Dear colleague,

The temperature profile near the rim of a lamp-heated wafer fixes two unknowns: the thermal conductivity $k$ at process temperature and the net flux $q_e$ lost through the rim. I infer both below and carry the errors through.

**The data**

Take a silicon wafer of diameter $2R$ = 300 mm with its centre at $T_0$ = 1300 K. I treat it as a grey disc with an assumed emissivity $\varepsilon$ = 0.7 and an assumed thickness $t$ = 775 µm, so the inferred values belong to this model. The readings $D_i$, made for this exercise and rounded, are temperature deficits below the centre at radii $r_i$.

| $R-r_i$ (mm) | Reading $D_i$ (K) | Fit obtained below (K) |
|---|---|---|
| 1 | 10.9 | 10.81 |
| 3 | 7.2 | 7.40 |
| 5 | 5.2 | 5.06 |
| 8 | 2.7 | 2.87 |
| 12 | 1.6 | 1.34 |
| 18 | 0.4 | 0.43 |

Each reading has an independent error of standard deviation $u_D$ = 0.2 K, and all six share a zero error of standard deviation $u_0$ = 0.1 K. The standard uncertainties of $\varepsilon$, $T_0$ and $t$ are 0.03, 5 K and 5 µm. I take these three as independent of each other and of the readings, and the radii as free of error.

**The forward model**

Assume a steady, axisymmetric temperature $T(r)$, uniform across the thickness, and constant $k$. The wafer absorbs a uniform lamp flux $q_L$. Both faces lose heat by radiation alone, to surroundings whose emission is set to zero. With $q_e$ counted outward per unit area of the cylindrical rim and $\sigma$ the Stefan–Boltzmann constant,

$$\frac{kt}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)+q_L-2\varepsilon\sigma T^4=0,\qquad -k\,T'(R)=q_e .$$

Let the lamps balance the face losses at $T_0$, so that $q_L=2\varepsilon\sigma T_0^4$; I check below that this $T_0$ can be identified with the centre temperature. For $D=T_0-T$,

$$q_L-2\varepsilon\sigma T^4=HD\left(1-\frac{3D}{2T_0}+\dots\right),\qquad H=8\varepsilon\sigma T_0^3 .$$

For $D\ll T_0$ we keep the linear term and obtain $(rD')'/r=D/L^2$, with $L=\sqrt{kt/H}$. The solution that is regular at the centre and obeys $kD'(R)=q_e$ is

$$T(r)-T_0=-D(r)=-\frac{q_eL}{k}\,\frac{I_0(r/L)}{I_1(R/L)},$$

where $I_0$ and $I_1=I_0'$ are modified Bessel functions.

**The inversion**

Put $X=R/L$ and $g=I_1/I_0$. Then $D=Af$, where $f(r)=I_0(r/L)/I_0(X)$ and $A$ is the deficit at the rim. The profile thus supplies two numbers, $A$ and $L$, from which

$$k=\frac{HL^2}{t},\qquad q_e=\frac{HAL\,g(X)}{t}.$$

Multiplying $\varepsilon$, $k$, $q_e$ and $q_L$ by a common factor leaves the profile unchanged, so the emissivity has to be supplied separately.

Now minimise $\chi^2=\sum_i(D_i-Af_i)^2/u_D^2$, with $f_i=f(r_i)$. Differentiation gives $\partial f_i/\partial\ln L=f_iw_i$, where $w_i=Xg(X)-(r_i/L)\,g(r_i/L)$. The conditions for the minimum are therefore

$$A=\frac{\sum_iD_if_i}{\sum_if_i^2},\qquad \sum_i(D_i-Af_i)f_iw_i=0 .$$

Inserting the first into the second leaves one equation for $L$. Its numerical solution gives $L$ = 5.18 mm and $A$ = 13.1 K, with $\chi^2$ = 4.0 for four degrees of freedom.

The six readings are compared below with the fitted deficit $Af(r)$, plotted against the distance $R-r$ from the rim for $A$ = 13.1 K and $L$ = 5.18 mm. The curve falls almost exponentially, by a factor of about $e$ over each length $L$. The readings lie on both sides of it, at distances comparable to $u_D$ = 0.2 K.

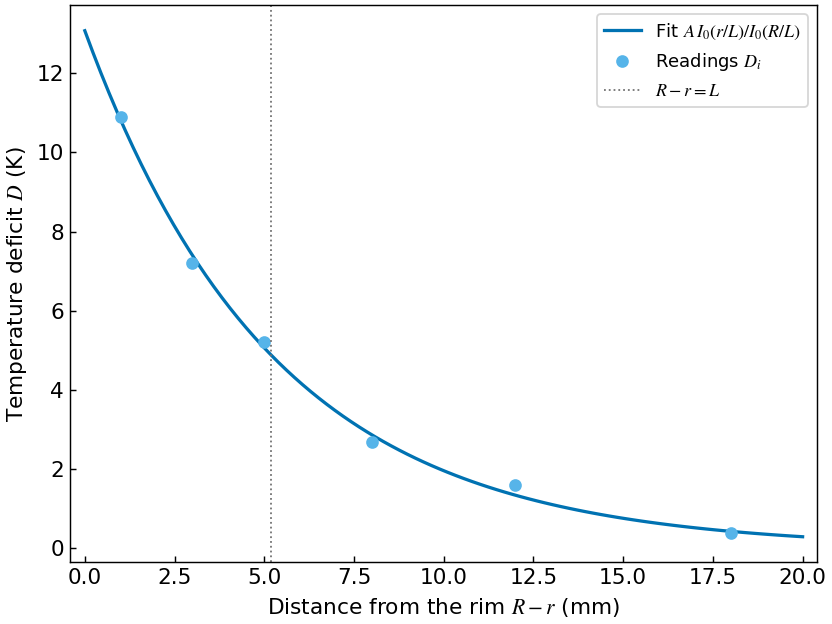

At the centre $D/A=1/I_0(X)$ = 3.5 × 10⁻¹², which justifies the identification of $T_0$. At the rim, the dropped quadratic term is $\frac{3}{2}(A/T_0)$ = 1.5% of the linear one.

**How the errors carry through**

Take $p=(\ln A,\ln L)^{\mathsf T}$ and linearise the model about the fit. Its Jacobian $J$ has the rows $(Af_i,\;Af_iw_i)$. Least squares turns a vector of reading errors $\delta D$ into

$$\delta p=G\,\delta D,\qquad G=(J^{\mathsf T}J)^{-1}J^{\mathsf T}.$$

The independent errors then give the covariance

$$C=u_D^2\,GG^{\mathsf T}=u_D^2\,(J^{\mathsf T}J)^{-1}.$$

This amounts to 2.1% in $A$ and 3.5% in $L$, with a correlation coefficient of −0.76. A common zero error $b$ gives $\delta p=b\,G\mathbf 1$, where $\mathbf 1$ is a column of six ones.

For $y=k$ or $q_e$, logarithmic differentiation of the inversion formulas gives

$$\delta\ln y=v^{\mathsf T}\delta p+\frac{\delta\varepsilon}{\varepsilon}+3\frac{\delta T_0}{T_0}-\frac{\delta t}{t},$$

with $v^{\mathsf T}=(0,2)$ for $k$ and $v^{\mathsf T}=(1,\beta)$ for $q_e$. Since $g'=1-g/X-g^2$,

$$\beta=1-\frac{Xg'}{g}=2-X\left(\frac1g-g\right),$$

which equals 0.982 here. The independent contributions add in variance:

$$\left(\frac{u_y}{y}\right)^2=v^{\mathsf T}Cv+\left(u_0\,v^{\mathsf T}G\mathbf 1\right)^2+\left[\left(\frac{u_\varepsilon}{\varepsilon}\right)^2+\left(\frac{3u_{T_0}}{T_0}\right)^2+\left(\frac{u_t}{t}\right)^2\right].$$

The square roots of the three terms and of their sum are:

| Source | Error in $k$ (%) | Error in $q_e$ (%) |
|---|---|---|
| Scatter of the readings | 6.9 | 2.3 |
| Common zero | 4.4 | 2.5 |
| $\varepsilon$, $T_0$ and $t$ | 4.5 | 4.5 |
| Total | 9.4 | 5.6 |

**The result**

The model wafer has $k$ = 24.1 ± 2.3 W/(m K) and $q_e$ = 59.9 ± 3.4 kW/m².

Scatter affects $q_e$ less than $k$, because $k$ doubles the relative error of $L$, whereas in $q_e$ the anticorrelated errors of $A$ and $L$ partly cancel. Scatter is the largest contribution for $k$, and the emissivity is the largest for $q_e$. Averaging $N$ scans with independent scatter and the same zero error divides the scatter row by $\sqrt N$ and leaves the other two unchanged. To get below 6.3% in $k$ or 5.1% in $q_e$ with this fit at these radii, you must therefore reduce the zero error or the uncertainties of $\varepsilon$, $T_0$ and $t$.

With best regards